# Electron cooling in the two-temperature model

## Premises

**Student:** A laser pulse heats the electrons of a metal film, and they lose energy to the lattice at a rate proportional to the temperature difference. That sounds like a plain exponential decay. Why should I expect anything else?

**Lecturer:** Because the heat capacity of the electrons changes as they cool. We will derive the heat capacity and the loss rate, and then integrate the energy balance. Heat capacities and powers are per unit volume, temperatures are absolute, and $k_B$ is Boltzmann's constant. There are five premises.

1. The film has thickness $d$ and is uniform in temperature. After the pulse its electrons exchange energy with the lattice and with nothing else.
2. Electrons and lattice start at a common temperature $T_L$. At $t=0$ the pulse instantly gives the electrons an absorbed energy $\Phi$ per unit area.
3. The electrons are independent particles with a Fermi–Dirac distribution at a temperature $T_e(t)$. Their density of states $g$, per unit volume and energy and counting both spins, is constant over a range around the Fermi level so wide compared with $k_BT_e$ that we extend energy integrals to infinity.
4. The electrons emit and absorb single phonons at golden-rule rates, with a coupling strength independent of electron energy and of temperature. The phonons have a Bose distribution at the lattice temperature. Their energies are small compared with $k_BT_L$, and we keep the leading order in that ratio.
5. A heat bath holds the lattice at $T_L$.

**Student:** You give the electrons a temperature right after the pulse. You haven't shown that they have one.

**Lecturer:** That is premise 3, and the result is conditional on it. If the distribution becomes thermal at some later moment, start the clock there and read the initial temperature $T_0$ in the cooling law as the electron temperature at that moment.

## The energy of the electrons

**Student:** Then start with the heat capacity. Why isn't it constant?

**Lecturer:** Measure the electron energy $\varepsilon$ from the Fermi level and write

$$f(\varepsilon)=\frac{1}{e^{\varepsilon/k_BT_e}+1}.$$

This function obeys $1-f(-\varepsilon)=f(\varepsilon)$. With constant $g$, the number of electrons above the Fermi level therefore equals the number of holes below it at every temperature. The particle number is conserved with the chemical potential staying at $\varepsilon=0$, as I assumed in writing $f$.

Relative to the ground state, an electron at $\varepsilon$ and a hole at $-\varepsilon$ each carry the energy $\varepsilon$. The two populations contribute equally to the energy density $u$, so with $y=\varepsilon/k_BT_e$,

$$u=2g\int_0^\infty \varepsilon f(\varepsilon)\,d\varepsilon=2g\,(k_BT_e)^2\int_0^\infty\frac{y\,dy}{e^y+1}.$$

Expand $1/(e^y+1)=e^{-y}-e^{-2y}+\dots$ and integrate term by term. The integral is $1-1/2^2+1/3^2-\dots=\pi^2/12$, and hence

$$u=\tfrac12\gamma T_e^2,\qquad C_e=\frac{du}{dT_e}=\gamma T_e,\qquad \gamma=\frac{\pi^2}{3}k_B^2\,g. \tag{1}$$

The number of excited electrons and their mean energy each grow as $T_e$, which makes the energy quadratic and the heat capacity linear.

Premise 2 now fixes the starting temperature. The pulse raises $u$ by $\Phi/d$, so $\tfrac12\gamma(T_0^2-T_L^2)=\Phi/d$, or

$$T_0=\sqrt{T_L^2+\frac{2\Phi}{\gamma d}}. \tag{2}$$

## The power given to the lattice

**Student:** Now I distrust my own starting point. A loss proportional to $T_e-T_L$ looks like the first term of an expansion in the temperature difference. How can you use it when $T_e$ is several times $T_L$?

**Lecturer:** The expansion is in a different quantity. Take one phonon mode $q$ of energy $E_q$, and define

$$n(T)=\frac{1}{e^{E_q/k_BT}-1},\qquad n_L=n(T_L),\qquad n_e=n(T_e).$$

The mode holds $n_L$ phonons; $n_e$ is an abbreviation. In emission an electron drops from $\varepsilon+E_q$ to an empty state at $\varepsilon$, with the phonon factor $n_L+1$. Absorption is the reverse step, with the factor $n_L$. By premise 4 both share one constant $A_q$, which contains the squared matrix element and the densities of states. The net emission rate is

$$r_q=A_q\int_{-\infty}^{\infty}\Big\{f(\varepsilon+E_q)[1-f(\varepsilon)](n_L+1)-f(\varepsilon)[1-f(\varepsilon+E_q)]\,n_L\Big\}\,d\varepsilon .$$

Put $a=e^{\varepsilon/k_BT_e}$ and $b=e^{E_q/k_BT_e}$. Over the common denominator $(a+1)(ab+1)$, the first product of Fermi factors has the numerator $a$, the second has $ab$, and the difference $D=f(\varepsilon)-f(\varepsilon+E_q)$ has $a(b-1)$. Since $n_e=1/(b-1)$, it follows that

$$f(\varepsilon+E_q)[1-f(\varepsilon)]=n_eD,\qquad f(\varepsilon)[1-f(\varepsilon+E_q)]=(n_e+1)D .$$

The integrand becomes $[n_e(n_L+1)-(n_e+1)n_L]D=(n_e-n_L)D$. The integral of $D$ is the area between a step of unit height and the same step shifted by $E_q$, which is $E_q$. Thus $r_q=\Gamma_q(n_e-n_L)$, where $\Gamma_q=A_qE_q$ is independent of temperature. Each phonon carries away $E_q$, so in a volume $V$ the power density is

$$P=\frac1V\sum_q\Gamma_qE_q\,(n_e-n_L).$$

**Student:** That still isn't linear in the temperatures.

**Lecturer:** Now use the smallness of the phonon energy. The Bose function expands as

$$E_q\,n(T)=k_BT-\frac{E_q}{2}+\frac{E_q^2}{12k_BT}+\dots$$

The constant term cancels in the difference, which leaves

$$E_q(n_e-n_L)=k_B(T_e-T_L)\left[1-\frac{E_q^2}{12k_B^2T_eT_L}+\dots\right].$$

At leading order,

$$P=G\,(T_e-T_L),\qquad G=\frac{k_B}{V}\sum_q\Gamma_q . \tag{3}$$

We have nowhere required $T_e-T_L$ to be small. The first correction in the bracket even shrinks as $T_e$ rises.

## Integrating the energy balance

**Student:** So the energy balance is $du/dt=-P$.

**Lecturer:** Yes, by premise 1. With (1) and (3) it reads

$$\gamma T_e\,\frac{dT_e}{dt}=-G\,(T_e-T_L),\qquad T_e(0)=T_0>T_L . \tag{4}$$

Premise 5 makes $T_L$ a constant, so we can separate the variables by dividing by $T_e-T_L$.

**Student:** Unless that is zero. What if the electrons reach the lattice temperature, or overshoot it?

**Lecturer:** The constant function $T_e=T_L$ solves the differential equation, and $dT_e/dt$ is a smooth function of $T_e$ for positive $T_e$. By the uniqueness theorem for ordinary differential equations, no other solution can meet that one at a finite time. So $T_e$ stays above $T_L$, and (4) shows that it falls monotonically. Dividing is allowed, and gives

$$\frac{T_e}{T_e-T_L}\,dT_e=\left(1+\frac{T_L}{T_e-T_L}\right)dT_e=-\frac{G}{\gamma}\,dt .$$

Integrate the left side from $T_0$ to $T_e$ and the right side from $0$ to $t$:

$$\boxed{\,T_e-T_0+T_L\ln\frac{T_e-T_L}{T_0-T_L}=-\frac{G}{\gamma}\,t\,} \tag{5}$$

This is the cooling law under premises 1 to 5. Both sides vanish at the start. The logarithm tends to $-\infty$ as $T_e$ approaches $T_L$, so that approach takes infinite time, in agreement with the uniqueness argument.

**Student:** That gives me the time for a chosen temperature. I wanted the temperature at a chosen time.

**Lecturer:** Introduce the reduced excess temperature and a time scale,

$$x=\frac{T_e-T_L}{T_L},\qquad x_0=\frac{T_0-T_L}{T_L},\qquad \tau=\frac{\gamma T_L}{G}.$$

Dividing (5) by $T_L$ gives $x-x_0+\ln(x/x_0)=-t/\tau$. Exponentiating gives

$$x\,e^{x}=x_0\,e^{x_0-t/\tau}. \tag{6}$$

For positive $x$ the left side increases monotonically, so it has a unique inverse, the principal branch of the Lambert function $W$. Therefore

$$T_e(t)=T_L\left[1+W\!\left(x_0\,e^{x_0-t/\tau}\right)\right]. \tag{7}$$

## The two limits

**Student:** A named function doesn't tell me the shape of the curve. Where has my exponential gone?

**Lecturer:** Write (4) in two ways, once as a cooling rate and once as an instantaneous relaxation time $\tau_{\rm inst}$, the excess temperature divided by that rate:

$$-\frac{dT_e}{dt}=\frac{G}{\gamma}\left(1-\frac{T_L}{T_e}\right),\qquad \tau_{\rm inst}=\frac{T_e-T_L}{-dT_e/dt}=\frac{\gamma T_e}{G}. \tag{8}$$

While $T_e\gg T_L$, the power loss and the heat capacity are both proportional to $T_e$, and their ratio is the constant $G/\gamma$. The cooling is then linear:

$$T_e\approx T_0-\frac{G}{\gamma}\,t . \tag{9}$$

By (8), the true rate falls short of $G/\gamma$ by the fraction $T_L/T_e$. By (5), the true temperature lies above this straight line by $T_L\ln[(T_0-T_L)/(T_e-T_L)]$.

Your exponential appears at the end. Write (6) as $x=x_0e^{x_0}e^{-t/\tau}e^{-x}$. Once $x\ll1$, the last factor tends to 1, and

$$T_e-T_L\approx(T_0-T_L)\,e^{x_0}\,e^{-t/\tau}. \tag{10}$$

The time constant $\tau=\gamma T_L/G$ is the electron heat capacity at the lattice temperature divided by the coupling, and it is independent of the pulse. The two regimes meet around $T_e=2T_L$, where (8) gives half the limiting rate and twice the final relaxation time.

**Student:** Equation (10) must be wrong. At $t=0$ it gives more than the initial excess, by a factor $e^{x_0}$.

**Lecturer:** It exceeds the true excess by the factor $e^{x}$ at every time, which is why it requires $x\ll1$. The prefactor records the time spent in the hot stage. Absorb it into the exponent:

$$T_e-T_L\approx(T_0-T_L)\,e^{-(t-t_d)/\tau},\qquad t_d=x_0\tau=\frac{\gamma\,(T_0-T_L)}{G}.$$

The tail is your plain exponential delayed by $t_d$, the time at which the straight line (9) would reach $T_L$. For a weak pulse, $x_0\ll1$, the delay is small compared with $\tau$, and the plain exponential describes the whole decay.

**Student:** Then what should I call the cooling time after a strong pulse?

**Lecturer:** You have to name a threshold. For the excess temperature to halve, put $T_e-T_L=\tfrac12(T_0-T_L)$ in (5):

$$t_{1/2}=\frac{\gamma}{G}\left[\frac{T_0-T_L}{2}+T_L\ln2\right]=\frac{t_d}{2}+\tau\ln2 . \tag{11}$$

For a weak pulse this tends to $\tau\ln2$. For $T_0\gg T_L$, equation (2) turns it into $t_{1/2}\approx\sqrt{\gamma\Phi/(2d)}\,/G$. The half-time thus grows with the absorbed energy although $G$ is constant.

## What the fixed lattice temperature requires

**Student:** I still object to premise 5. The energy goes into the lattice. Suppose no bath takes it away.

**Lecturer:** Then replace that premise by an insulated lattice with a constant heat capacity $C_L$, starting at $T_L$. When the electrons have cooled to a temperature $T$, energy conservation says that the lattice has warmed by

$$\Delta(T)=\frac{\gamma\,(T_0^2-T^2)}{2C_L}.$$

The temperature difference in (4) becomes $T-T_L-\Delta(T)$. Separating variables as before, the time to reach $T_e$ is

$$t_{\rm ins}=\frac{\gamma}{G}\int_{T_e}^{T_0}\frac{T}{T-T_L}\,\frac{dT}{1-\eta(T)},\qquad \eta(T)=\frac{\Delta(T)}{T-T_L}. \tag{12}$$

With $\eta=0$ this is the time $t$ of (5). As $T$ falls, the numerator of $\eta$ grows and its denominator shrinks, so $0\le\eta(T)\le\eta(T_e)$ throughout the integral. Provided that $\eta(T_e)<1$,

$$t\le t_{\rm ins}\le\frac{t}{1-\eta(T_e)}. \tag{13}$$

The cooling law therefore carries over to an insulated film as long as the lattice rise is small compared with the remaining excess $T_e-T_L$. Cooling stops where $\eta=1$, at the common final temperature $T_f$ that is the positive root of $T_f=T_L+\Delta(T_f)$.

## A liner film in numbers

**Student:** Show me the sizes for a ruthenium liner film with its lattice at 300 K.

**Lecturer:** Take a thickness of 5 nm and an absorbed energy of 2 J/m². We represent the liner by a model metal with assumed round parameters: $\gamma$ = 400 J m⁻³ K⁻², $G$ = 1.0 × 10¹⁸ W m⁻³ K⁻¹ and, for your insulated case, $C_L$ = 3.0 × 10⁶ J m⁻³ K⁻¹. The results belong to this model and are not measured properties of ruthenium.

Equation (2) gives $T_0$ = 1446 K, so $x_0$ = 3.82. The limiting cooling rate $G/\gamma$ is 2500 K/ps, the final time constant $\tau$ is 0.120 ps, and the delay $t_d$ is 0.458 ps. Equations (5) and (8) give the course of the cooling:

| $T_e$ (K) | $t$ (ps) | $-dT_e/dt$ (K/ps) | $\tau_{\rm inst}$ (ps) |
|---|---|---|---|
| 1446 | 0 | 1981 | 0.578 |
| 1200 | 0.127 | 1875 | 0.480 |
| 900 | 0.296 | 1667 | 0.360 |
| 600 | 0.499 | 1250 | 0.240 |
| 330 | 0.883 | 227 | 0.132 |
| 303 | 1.17 | 24.8 | 0.121 |

**Student:** Even the first row doesn't reach the limiting rate.

**Lecturer:** It reaches 79 percent of it, because $T_L/T_0$ is still 0.208. The straight line (9) would arrive at 1200 K after 0.0983 ps, earlier than the 0.127 ps of the full law. At 600 K, twice the lattice temperature, the rate is down to half the limit. Between the last two rows the excess falls by a factor of ten in 0.287 ps, against $\tau\ln10$ = 0.276 ps for the exponential limit.

By (11), the excess has halved after 0.312 ps, at $T_e$ = 873 K. Your plain exponential with time constant $\tau$ would halve it in 0.0832 ps, too soon by a factor of 3.8.

The electrons cool almost linearly at first and then bend into an exponential tail, staying above the straight line (9), which reaches $T_L$ at $t_d$ = 0.458 ps. The figure shows $T_e(t)$ from (7) for $T_0$ = 1446 K and a lattice held at 300 K. Your plain exponential, drawn from the same $T_0$ with $\tau$ = 0.120 ps, has lost most of its excess before the full law has lost half.

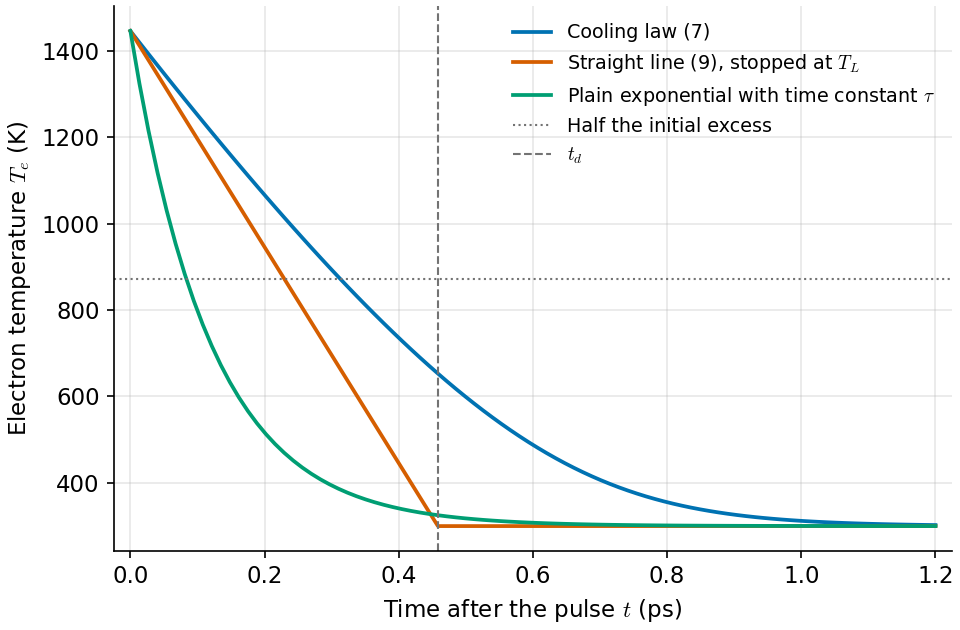

**Student:** And without the bath?

**Lecturer:** When the electrons pass 873 K, the insulated lattice has warmed by 89 K, so $\eta$ = 0.155. The bounds (13) place the time between 0.312 and 0.369 ps, and numerical integration of (12) gives 0.335 ps, which is 7 percent longer than with the bath. The insulated film settles at $T_f$ = 427 K and so does not reach the last two rows of the table. With the bath, the electrons of the model continue down towards 300 K, and their relaxation time tends to 0.120 ps.